In a silicon single-photon avalanche diode (SPAD) sensor run for $N$ synchronised cycles, the Coates estimate $\hat\lambda_i$ of the mean in time bin $i$ has the asymptotic variance
\begin{equation}
V_i=\frac{\left(e^{\lambda_i}-1\right)e^{L_i}}{N},
\qquad L_i=\sum_{k<i}\lambda_k ,
\label{claim}
\end{equation}
where $\lambda_k$ is the true mean of bin $k$ and $L_1=0$. The comments below take this line phrase by phrase.

\paragraph{1. ``True mean.''}
A trigger is an event that starts an avalanche in a ready detector: a detected photon of the laser echo, a detected ambient photon or a dark event. The premises are these.
\begin{itemize}
\item A cycle has $B$ bins. The triggers in bin $k$ that a permanently ready detector would see are Poisson distributed with mean $\lambda_k$, where $0<\lambda_k<\infty$.
\item Trigger numbers in different bins and in different cycles are independent, and the means are the same in every cycle.
\item The detector is ready when a cycle starts. It records the bin of the first trigger, stays blind until the cycle ends, and carries no memory into the next cycle.
\item The number $B$ and the means stay fixed while $N$ grows.
\end{itemize}
The true mean $\lambda_k$ thus counts triggers per cycle before any loss to the blind time. The recorded histogram $h_1,\dots,h_B$ counts first triggers.

\paragraph{2. ``Before $i$.''}
A cycle is still open at the start of bin $i$ if bins $1$ to $i-1$ held no trigger. A Poisson number of mean $\lambda_k$ is zero with probability $e^{-\lambda_k}$, and the bins are independent, so the probability of being open is
\begin{equation}
s_i=\prod_{k<i}e^{-\lambda_k}=e^{-L_i}.
\label{open}
\end{equation}
An open cycle records in bin $i$ if that bin holds at least one trigger. This has the conditional probability
\begin{equation}
q_i=1-e^{-\lambda_i},
\label{q}
\end{equation}
and the unconditional probability of a record in bin $i$ is
\begin{equation}
p_i=s_iq_i=e^{-L_i}\left(1-e^{-\lambda_i}\right)=s_i-s_{i+1}.
\label{p}
\end{equation}
The factor $e^{-L_i}$ is the pile-up distortion: earlier triggers close cycles before bin $i$.

\paragraph{3. ``The Coates estimate.''}
The number of cycles open at the start of bin $i$ can be read from the histogram:
\begin{equation}
R_i=N-\sum_{k<i}h_k,\qquad R_{i+1}=R_i-h_i .
\label{R}
\end{equation}
A cycle that records in bin $i$ contributes $q_i\prod_{k<i}(1-q_k)$ to the likelihood, and a cycle without a record contributes $\prod_{k=1}^{B}(1-q_k)$. In the product over all cycles, $q_k$ appears once for each record in bin $k$, and $1-q_k$ appears once for each cycle that passes bin $k$ without a record:
\begin{equation}
\ell=\prod_{k=1}^{B}q_k^{\,h_k}(1-q_k)^{R_k-h_k}.
\label{like}
\end{equation}
Each factor holds its own parameter, so each can be maximised separately. For $0<h_i<R_i$,
\begin{equation}
\frac{\partial\ln\ell}{\partial q_i}
=\frac{h_i}{q_i}-\frac{R_i-h_i}{1-q_i}
=\frac{h_i-R_iq_i}{q_i(1-q_i)} .
\label{score}
\end{equation}
This is positive below $q_i=h_i/R_i$ and negative above it, so the maximum lies at $\hat q_i=h_i/R_i$. Inverting \eqref{q} gives the Coates estimate
\begin{equation}
\hat\lambda_i=-\ln\left(1-\frac{h_i}{R_i}\right)=\ln R_i-\ln R_{i+1}.
\label{coates}
\end{equation}
For $h_i=0$ and $R_i>0$ the same formula gives $\hat\lambda_i=0$. The second form in \eqref{coates} carries the rest of the derivation: the estimate is the drop of the logarithm of the open cycles across one bin.

\paragraph{4. ``Asymptotic.''}
The word cannot be dropped. If every cycle still open at bin $i$ records there, then $R_{i+1}=0$ while $R_i>0$, and \eqref{coates} is infinite. Since $R_{i+1}=0$ includes the case $R_i=0$, the probability of this outcome is
\begin{equation}
P(R_i>0,\,R_{i+1}=0)=(1-s_{i+1})^N-(1-s_i)^N>0 ,
\label{bad}
\end{equation}
because $s_{i+1}<s_i$. At finite $N$ the estimate therefore has no finite variance. If all cases with $R_{i+1}=0$ are assigned some fixed finite value, the estimate is defined throughout, and the choice touches outcomes of total probability
\begin{equation}
P(R_{i+1}=0)=(1-s_{i+1})^N\le e^{-Ns_{i+1}}\longrightarrow 0 .
\label{rare}
\end{equation}
It cannot change a limiting distribution. In \eqref{claim}, $NV_i$ means the variance of the normal distribution to which $\sqrt N(\hat\lambda_i-\lambda_i)$ converges.

\paragraph{5. The covariance of the open cycles.}
Let $I_i$ be 1 if a given cycle is open at the start of bin $i$, and 0 otherwise. The open fraction $S_i=R_i/N$ is the average of $N$ independent copies of $I_i$, with mean $s_i$. For $i\le j$, a cycle open at $j$ was also open at $i$, so $I_iI_j=I_j$ and
\begin{equation}
\operatorname{Cov}(I_i,I_j)=s_j-s_is_j=s_j(1-s_i),\qquad i\le j .
\label{cov}
\end{equation}
The indicators are bounded, so the multivariate central limit theorem applies: the vector of the $\sqrt N(S_i-s_i)$ tends to a normal vector of mean zero whose covariances are \eqref{cov}.

\paragraph{6. The logarithm.}
Set $x_i=(S_i-s_i)/s_i$. This is allowed because $s_i=e^{-L_i}>0$. Then
\begin{equation}
\ln S_i-\ln s_i=\ln(1+x_i)=x_i+\rho_i,
\qquad |\rho_i|\le x_i^2\quad\text{for } |x_i|\le\tfrac12 .
\label{lin}
\end{equation}
The bound follows from the series of the logarithm: the terms after the first sum to at most $\tfrac12x_i^2/(1-|x_i|)\le x_i^2$. By the law of large numbers the condition $|x_i|\le\tfrac12$ holds with a probability that tends to 1. There,
\begin{equation}
\sqrt N\,|\rho_i|\le\frac{(\sqrt N\,x_i)^2}{\sqrt N}\longrightarrow0
\quad\text{in probability},
\label{rem}
\end{equation}
since $\sqrt N\,x_i$ has a limiting distribution. By Slutsky's theorem the remainder drops out of the limit. The limiting covariance of $\sqrt N(\ln S_i-\ln s_i)$ and $\sqrt N(\ln S_j-\ln s_j)$ follows when \eqref{cov} is divided by $s_is_j$:
\begin{equation}
C_{ij}=\frac{s_j(1-s_i)}{s_is_j}=\frac1{s_i}-1=e^{L_i}-1,
\qquad i\le j .
\label{C}
\end{equation}
The later index has cancelled. The covariance of two logarithms is the variance of the earlier one.

\paragraph{7. ``$(e^{\lambda_i}-1)e^{L_i}/N$.''}
Because $\ln R_i-\ln R_{i+1}=\ln S_i-\ln S_{i+1}$ and $\ln s_i-\ln s_{i+1}=\lambda_i$, the error of the estimate is a difference of two errors treated in comment 6. Its limiting variance is
\begin{align}
NV_i&=C_{ii}+C_{i+1,i+1}-2C_{i,i+1}\nonumber\\
&=\left(e^{L_i}-1\right)+\left(e^{L_{i+1}}-1\right)-2\left(e^{L_i}-1\right)\nonumber\\
&=e^{L_{i+1}}-e^{L_i}
=e^{L_i}\left(e^{\lambda_i}-1\right).
\label{result}
\end{align}
The last step uses $L_{i+1}=L_i+\lambda_i$. Division by $N$ gives \eqref{claim}.

\paragraph{8. Where the noise of the denominator went.}
The ratio $h_i/R_i$ has a random denominator, yet \eqref{claim} shows no separate term for it. To first order the relative variance of a ratio is the sum of the two relative variances minus twice the relative covariance. Here $h_i$ counts a subset of the cycles counted by $R_i$, so $\operatorname{Cov}(h_i,R_i)=N(p_i-p_is_i)$. The asymptotic relative variance of $\hat q_i$ is therefore
\begin{equation}
\frac1N\left[\frac{1-p_i}{p_i}+\frac{1-s_i}{s_i}-2\,\frac{1-s_i}{s_i}\right]
=\frac1N\left(\frac1{p_i}-\frac1{s_i}\right)
=\frac{1-q_i}{Ns_iq_i}.
\label{ratio}
\end{equation}
Multiplication by $q_i^2$ gives $q_i(1-q_i)/(Ns_i)$, the variance of a binomial fraction from $Ns_i$ trials. Since $d\lambda_i/dq_i=1/(1-q_i)$, the variance of $\hat\lambda_i$ is
\begin{equation}
\frac{1}{(1-q_i)^2}\,\frac{q_i(1-q_i)}{Ns_i}
=\frac{q_i}{(1-q_i)Ns_i}=\frac{e^{\lambda_i}-1}{Ne^{-L_i}},
\label{second}
\end{equation}
in agreement with \eqref{claim}. If $h_i$ and $R_i$ were treated as independent, the covariance term would be missing and the variance would come out too large whenever $L_i>0$.

\paragraph{9. Other bins and wider bins.}
The correction of bin $j$ uses the counts of all earlier bins, which suggests correlated errors. For $i<j$, however, \eqref{C} gives
\begin{equation}
C_{ij}-C_{i,j+1}-C_{i+1,j}+C_{i+1,j+1}=0 ,
\label{uncorr}
\end{equation}
because the first two terms equal $e^{L_i}-1$ and the last two equal $e^{L_{i+1}}-1$. The limiting errors of different bins are jointly normal and uncorrelated, hence independent. Variances of neighbouring bins may therefore be added:
\begin{equation}
N(V_i+V_{i+1})=e^{L_{i+2}}-e^{L_i}
=e^{L_i}\left(e^{\lambda_i+\lambda_{i+1}}-1\right).
\label{merge}
\end{equation}
This is \eqref{result} for one wide bin of mean $\lambda_i+\lambda_{i+1}$. Finer binning neither adds noise to the sum nor removes it.

\paragraph{10. Whether the estimator is to blame.}
In terms of $\lambda_i$, the part of $\ln\ell$ that contains this parameter is $h_i\ln(1-e^{-\lambda_i})-(R_i-h_i)\lambda_i$. Its second derivative is $-h_ie^{\lambda_i}/(e^{\lambda_i}-1)^2$, and the mixed derivatives with other bins vanish. With the mean $Np_i$ of $h_i$, the Fisher information is
\begin{equation}
J_i=\frac{Ne^{-L_i}(1-e^{-\lambda_i})e^{\lambda_i}}{(e^{\lambda_i}-1)^2}
=\frac{Ne^{-L_i}}{e^{\lambda_i}-1}=\frac1{V_i}.
\label{fisher}
\end{equation}
The exponential stands in the information that the histogram holds about $\lambda_i$. It comes from the recording of first triggers, before any estimator is chosen.

\paragraph{11. ``Noise amplification.''}
The reference is a detector without blind time that counts every trigger. Its total count in bin $i$ is Poisson with mean $N\lambda_i$, so count divided by $N$ estimates $\lambda_i$ with variance $\lambda_i/N$. Relative to this,
\begin{equation}
A_i=\frac{V_i}{\lambda_i/N}=e^{L_i}\,\frac{e^{\lambda_i}-1}{\lambda_i}.
\label{amp}
\end{equation}
The first factor is the reciprocal of the probability \eqref{open} that a cycle is still open at the start of bin $i$. The second comes from the bin itself, where several triggers give one record; it exceeds 1 for $\lambda_i>0$ and tends to 1 as $\lambda_i\to0$. At fixed $\lambda_i$, earlier triggers raise the variance as $e^{L_i}$ and the standard deviation as $e^{L_i/2}$. Triggers after bin $i$ do not enter.

\paragraph{12. An error bar from the histogram.}
The true means in \eqref{claim} are unknown in a measurement. Replace $e^{\lambda_i}$ by $R_i/R_{i+1}$ and $Ne^{-L_i}$ by $R_i$:
\begin{equation}
\hat V_i=\frac{R_i/R_{i+1}-1}{R_i}=\frac{h_i}{R_iR_{i+1}}.
\label{bar}
\end{equation}
By the law of large numbers $N\hat V_i$ tends to $p_i/(s_is_{i+1})=1/s_{i+1}-1/s_i$, which is $NV_i$ by \eqref{result}.

\paragraph{13. When less light gives less noise.}
Suppose that dark events are absent and that an attenuator multiplies every bin mean by the same factor $a$, with $0<a\le1$. The original mean is then estimated by the Coates estimate divided by $a$, and its relative variance is
\begin{equation}
r^2(a)=\frac{\left(e^{a\lambda_i}-1\right)e^{aL_i}}{Na^2\lambda_i^2}.
\label{att}
\end{equation}
Its logarithmic derivative is
\begin{equation}
\frac{d\ln r^2}{da}=\frac1a\left[g(a\lambda_i)+aL_i-2\right],
\qquad g(u)=\frac{u}{1-e^{-u}} .
\label{opt}
\end{equation}
The function $g$ starts from 1 at $u\to0$ and increases, because the numerator of its derivative, $1-(1+u)e^{-u}$, is positive by $e^u>1+u$. The bracket thus rises from $-1$ as $a$ grows. At $a=1$ it is positive if $L_i\ge1$, so in that case one minimum $a_*$ lies between 0 and 1, where the bracket vanishes. For $\lambda_i\to0$ at fixed $L_i\ge1$ the condition becomes $a_*L_i=1$: the best attenuation leaves a mean of one trigger before the target bin.

\paragraph{14. Numbers for an indoor sensor.}
Let ambient light and earlier echoes give $L_i=$ 3 before the target bin. The model takes an assumed target-bin mean $\lambda_i=$ 0.05 and an assumed number of cycles $N=$ 100000. By \eqref{open}, a fraction 0.0498 of the cycles is open at the target bin, on average 4980 cycles. The probability that none is left after the bin is bounded by \eqref{rare}, with the exponent $Ns_{i+1}=$ 4740.

Equation \eqref{claim} gives a standard deviation of 0.00321 for $\hat\lambda_i$, or 6.42 \% of the mean. The reference detector of comment 11 reaches 1.41 \% with the same number of cycles. The variance is amplified by $A_i=$ 20.6 and the standard deviation by 4.54. To match the reference, the sensor would need 2.06 × 10⁶ cycles.

If the triggers are all due to light, the optimum of comment 13 is $a_*=$ 0.331. The relative standard deviation then falls from 6.42 \% to 4.06 \% at the same $N$, although the target bin receives less light.

The Coates estimate is compared with the reference detector without blind time as the same attenuator acts on both: the relative standard deviation of the original mean is plotted against $a$, with $L_i=$ 3 and $\lambda_i=$ 0.05 before attenuation and $N=$ 100000. The reference improves all the way to $a=1$, whereas the Coates estimate is best at $a_*=$ 0.331 and becomes noisier again with more light. Under strong attenuation the two curves draw together.

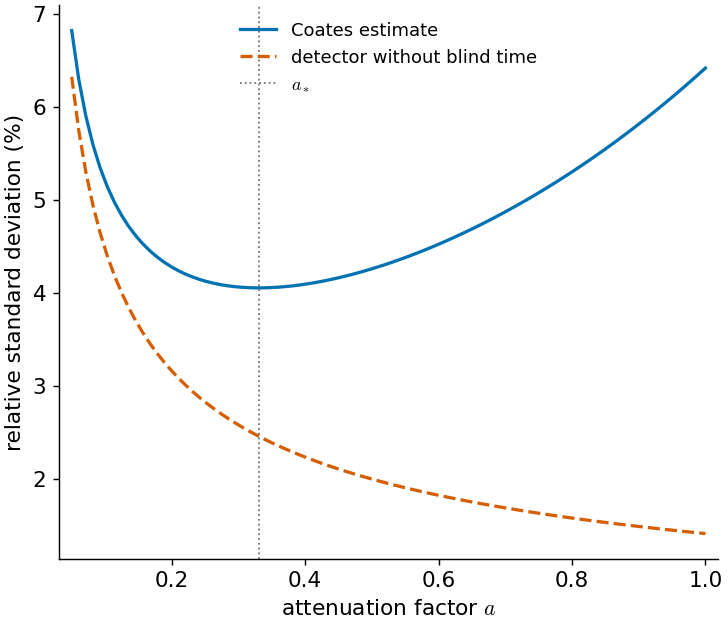

